\section{Smallest open area detectable by product emission}

A silicon nitride spacer etch releases products that contain nitrogen. In the model used here, one of them is CN, and a detector counts photons in a narrow band around its emission line. The band also contains light that does not come from the etched nitride. The task is to find the smallest exposed nitride area whose CN light can be told apart from the fluctuations of this background. The derivation has three parts: the signal produced by a given open area, the variance of the difference between two counting windows, and a decision threshold that joins the two.

\subsection{Quantities and premises}

The open fraction $f$ is the exposed nitride area divided by the wafer area, so $0\le f\le 1$. The mean count rate without exposed nitride is $B$. A fully open wafer, $f=1$, raises the mean rate by $\kappa B$, with $\kappa>0$. Two separate windows of equal length $T$ are compared. The reference window, number 1, is taken without exposed nitride. The test window, number 2, is taken with open fraction $f$.

The premises are as follows.

\begin{enumerate}
\item The source of CN is proportional to the exposed nitride area. CN is lost at a rate proportional to its density, with a fixed lifetime $\tau$. The count rate per unit CN density does not depend on $f$.
\item The test window lies in the steady state that follows exposure of the nitride.
\item For given light levels, the counts in the two windows are independent Poisson variables.
\item The background drifts. Its average rates in the two windows are $B(1+x_1)$ and $B(1+x_2)$, where $x_1$ and $x_2$ have zero mean and finite variance. The standard deviation of $x_2-x_1$ is $r$, the relative drift noise between windows. The drift does not depend on $f$, and it does not change the product signal.
\item $B$, $\kappa$ and $r$ are known from earlier calibration.
\end{enumerate}

Since $r$ describes the difference $x_2-x_1$, it already contains the drift of both windows. No further factor of 2 belongs to it.

\subsection{Step 1: the signal is linear in the open area}

Let $n$ be the CN density and $g$ the CN source per unit volume for a fully open wafer. By premise 1,
\begin{equation}
\frac{dn}{dt}=g f-\frac{n}{\tau}.
\label{eq:balance}
\end{equation}
If the nitride is exposed at $t=0$, when $n=0$, the solution is
\begin{equation}
n(t)=g\tau f\left(1-e^{-t/\tau}\right).
\label{eq:transient}
\end{equation}
Substitution confirms this: the left side of \eqref{eq:balance} becomes $g f e^{-t/\tau}$, and so does the right side. In the steady state the exponential has vanished and $n=g\tau f$.

Let $c$ be the count rate per unit CN density. The product light then adds the rate $c g\tau f$. At $f=1$ this rate is $\kappa B$ by definition, so $c g\tau=\kappa B$. For any open fraction,
\begin{equation}
\text{added count rate}=\kappa f B .
\label{eq:signal}
\end{equation}

\subsection{Step 2: mean and variance of the difference}

Let $N_1$ and $N_2$ be the counts in the two windows. For given $x_1$ and $x_2$, their means are
\begin{equation}
\begin{aligned}
E[N_1\,|\,x_1]&=BT(1+x_1),\\
E[N_2\,|\,x_2]&=BT(1+\kappa f+x_2).
\end{aligned}
\label{eq:means}
\end{equation}
The test uses the difference $D=N_2-N_1$. Its mean at given drift is
\begin{equation}
E[D\,|\,x_1,x_2]=BT(\kappa f+x_2-x_1).
\label{eq:condmean}
\end{equation}
Averaging over the drift removes $x_2-x_1$, which has zero mean:
\begin{equation}
E[D]=\kappa f B T .
\label{eq:meanD}
\end{equation}

The variance of a Poisson variable equals its mean, and the variances of independent variables add even when the variables are subtracted. At given drift, therefore,
\begin{equation}
\operatorname{Var}(D\,|\,x_1,x_2)=BT(2+\kappa f+x_1+x_2).
\label{eq:condvar}
\end{equation}
The law of total variance, valid for finite second moments, states that the full variance is the mean of the conditional variance plus the variance of the conditional mean. The first contribution follows from \eqref{eq:condvar}, where $x_1$ and $x_2$ average to zero. The second follows from \eqref{eq:condmean}, where the random part is $BT(x_2-x_1)$. Together they give
\begin{equation}
\operatorname{Var}(D)=BT(2+\kappa f)+r^2B^2T^2 .
\label{eq:varD}
\end{equation}
The first term is shot noise and grows as $T$. The second is drift noise and, at fixed $r$, grows as $T^2$.

\subsection{Step 3: threshold and smallest open fraction}

A detection has to be protected against false alarms, which arise when no nitride is exposed. The relevant standard deviation is therefore that of $D$ at $f=0$. Equation \eqref{eq:varD} gives
\begin{equation}
\sigma_0=\sqrt{2BT+r^2B^2T^2}.
\label{eq:sigma0}
\end{equation}
The decision rule is to report exposed nitride when $D>z\sigma_0$, where $z$ is the chosen number of standard deviations.

The smallest detectable open fraction $f_{\min}$ is defined as the one whose mean difference equals the threshold. With \eqref{eq:meanD},
\begin{equation}
\kappa f_{\min}BT=z\sqrt{2BT+r^2B^2T^2}.
\label{eq:criterion}
\end{equation}
Division by $\kappa BT$, which is positive and becomes $B^2T^2$ under the root, yields
\begin{equation}
\boxed{\,f_{\min}=\frac{z}{\kappa}\sqrt{\frac{2}{BT}+r^2}\,}
\label{eq:fmin}
\end{equation}
The result is a possible wafer fraction if the right side does not exceed 1. Otherwise even a fully open wafer has a mean difference below the threshold.

\subsection{The floor and the useful window length}

Squaring \eqref{eq:fmin} separates the two noise sources:
\begin{equation}
f_{\min}^2=\frac{2z^2}{\kappa^2BT}+\left(\frac{zr}{\kappa}\right)^2 .
\label{eq:split}
\end{equation}
Let $r$ now be the same for every window length considered. The first term falls as $T$ grows, while the second stays constant. Hence $f_{\min}$ decreases steadily and approaches
\begin{equation}
f_{\infty}=\lim_{T\to\infty}f_{\min}=\frac{zr}{\kappa}.
\label{eq:floor}
\end{equation}
For any finite $T$ the first term is positive, so $f_{\min}>f_\infty$. Longer averaging cannot pass this floor. If $r$ varies with $T$, equation \eqref{eq:fmin} still applies at each window length with the value of $r$ for that length, because its derivation was carried out at one fixed $T$. The limit \eqref{eq:floor} does require a constant $r$.

The two terms in \eqref{eq:split} are equal at the window length
\begin{equation}
T_{\times}=\frac{2}{Br^2}.
\label{eq:cross}
\end{equation}
For $T<T_\times$ shot noise is the larger contribution, and for $T>T_\times$ drift noise is. At $T=T_\times$ the detectable fraction is $\sqrt2\,f_\infty$. All further averaging can therefore reduce it by less than a factor $\sqrt2$.

Equation \eqref{eq:fmin} can also be solved for the window needed to reach a target fraction $f_{\mathrm t}$. Setting $f_{\min}=f_{\mathrm t}$, squaring and isolating $T$ gives
\begin{equation}
T_{\mathrm t}=\frac{2}{B\left[(\kappa f_{\mathrm t}/z)^2-r^2\right]},\qquad f_{\mathrm t}>f_\infty .
\label{eq:Treq}
\end{equation}
The condition on $f_{\mathrm t}$ keeps the bracket positive. As the target approaches the floor, the required window grows without bound.

\subsection{False alarms and misses}

To turn $z$ into probabilities, a further premise is added: $D$ is described by a normal distribution with the mean \eqref{eq:meanD} and the variance \eqref{eq:varD}. The false-alarm probability of one comparison is then the area of the normal distribution above $z$ standard deviations:
\begin{equation}
p=\frac12\operatorname{erfc}\!\left(\frac{z}{\sqrt2}\right).
\label{eq:false}
\end{equation}
At $f=f_{\min}$ the mean of $D$ lies on the threshold. The normal distribution is symmetric about its mean, so the probability of detection is one half. The fraction $f_{\min}$ thus marks where the mean signal reaches the threshold, and half of the comparisons at this fraction miss it.

A stricter requirement is that misses be as rare as false alarms. The mean must then lie $z$ of its own standard deviations above the threshold. Write $u=\kappa f$ and $s=\sigma_0/(BT)=\sqrt{2/(BT)+r^2}$. Division of the requirement by $BT$, with the variance \eqref{eq:varD}, gives
\begin{equation}
u-zs=z\sqrt{s^2+\frac{u}{BT}} .
\label{eq:equalerror}
\end{equation}
Squaring both sides cancels $z^2s^2$ and leaves
\begin{equation}
u^2-2zsu=\frac{z^2u}{BT}.
\end{equation}
The signal $u$ is positive and can be divided out, so $u=2zs+z^2/(BT)$. This value exceeds $zs$, so the left side of \eqref{eq:equalerror} is positive and squaring has introduced no false root. Since $zs=\kappa f_{\min}$,
\begin{equation}
f_{\mathrm{eq}}=2f_{\min}+b,\qquad b=\frac{z^2}{\kappa BT}.
\label{eq:feq}
\end{equation}
Equal protection against both errors thus requires more than twice the fraction $f_{\min}$. The extra term $b$ comes from the shot noise of the product light itself.

\subsection{Use at the end point}

At the end point the order is reversed: nitride is exposed in the first window and has cleared before the second. The decision is now whether the signal has dropped. A false alarm arises while the nitride is still etching, when both windows contain product light. Both Poisson means then contain the added term $\kappa fBT$, and the variance for setting the threshold is $2BT(1+\kappa f)+r^2B^2T^2$.

The mean drop on complete clearing is $\kappa fBT$. Equating it to $z$ standard deviations and dividing by $BT$ gives, after squaring,
\begin{equation}
\kappa^2f^2=z^2\left[\frac{2(1+\kappa f)}{BT}+r^2\right].
\label{eq:endcriterion}
\end{equation}
By \eqref{eq:fmin}, the part without $f$ on the right is $\kappa^2f_{\min}^2$. Division by $\kappa^2$ turns the equation into $f^2-2bf-f_{\min}^2=0$, with $b$ from \eqref{eq:feq}. The product of its roots is negative, so one root is positive:
\begin{equation}
f_{\mathrm{end}}=b+\sqrt{f_{\min}^2+b^2}.
\label{eq:fend}
\end{equation}
This fraction is larger than $f_{\min}$, because the product light adds shot noise to both windows. As $T$ grows at fixed $r$, $b$ tends to zero and $f_{\mathrm{end}}$ tends to the same floor $f_\infty$.

\subsection{Numerical illustration: CN emission in a nitride spacer etch}

The CN line at 387~nm is monitored with a background rate $B=$ 10⁵~counts/s, a window $T=$ 0.5~s and $\kappa=$ 0.5. The model is completed by an assumed threshold $z=$ 3 and an assumed relative drift noise $r=$ 0.2\%. The resulting fractions are those of this model.

\emph{Noise.} The mean background count per window is $BT=$ 50000. Equation \eqref{eq:sigma0} gives $\sigma_0=$ 332~counts, so the threshold is $z\sigma_0=$ 995~counts.

\emph{Signal.} A fully open wafer gives a mean difference $\kappa BT=$ 25000~counts. The ratio of the threshold to this difference is the smallest detectable open fraction:
\begin{center}
$f_{\min}=$ 3.98\%.
\end{center}

\emph{Floor.} With $r$ held fixed, the limit of long averaging is $f_\infty=$ 1.20\%. The two noise terms are equal at $T_\times=$ 5~s. The chosen window is shorter than this, so shot noise is the larger term and a longer window still lowers $f_{\min}$. To reach a target of $f_{\mathrm t}=$ 2\%, equation \eqref{eq:Treq} requires windows of 2.81~s.

The separation of shot noise from drift noise in \eqref{eq:split} is illustrated by plotting $f_{\min}$ against the window length $T$, together with its shot-noise part alone, for fixed $B=$ 10⁵~counts/s, $\kappa=$ 0.5, $z=$ 3 and $r=$ 0.2\%. For short windows $f_{\min}$ follows the shot-noise line, and for long ones it levels off at the floor $f_\infty$. The shot-noise line crosses the floor at $T_\times$, where $f_{\min}$ lies a factor $\sqrt2$ above both.

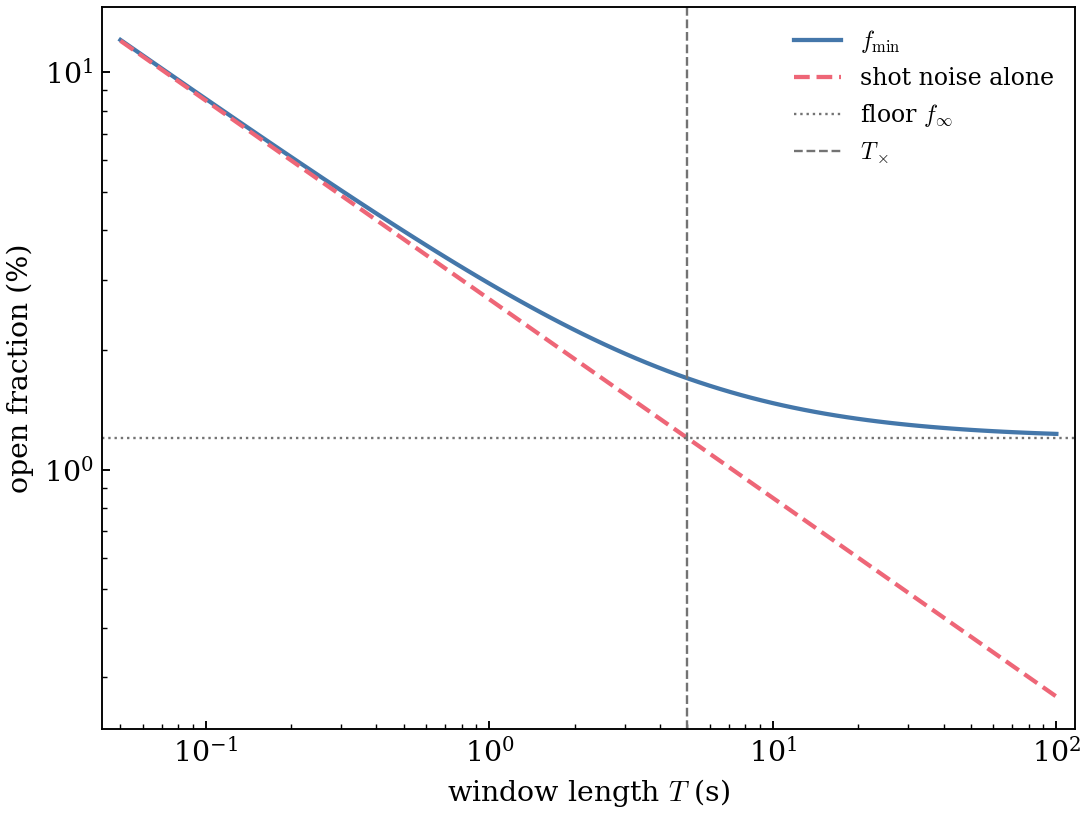

\emph{Error rates.} Under the normal premise, the false-alarm probability is 0.135\% per comparison. Making misses equally rare raises the required open fraction to $f_{\mathrm{eq}}=$ 8.00\%.

\emph{End point.} For detecting the drop when the nitride clears, equation \eqref{eq:fend} gives $f_{\mathrm{end}}=$ 4.02\%. A spacer pattern whose exposed nitride covers this fraction of the wafer produces a mean drop equal to the end-point threshold.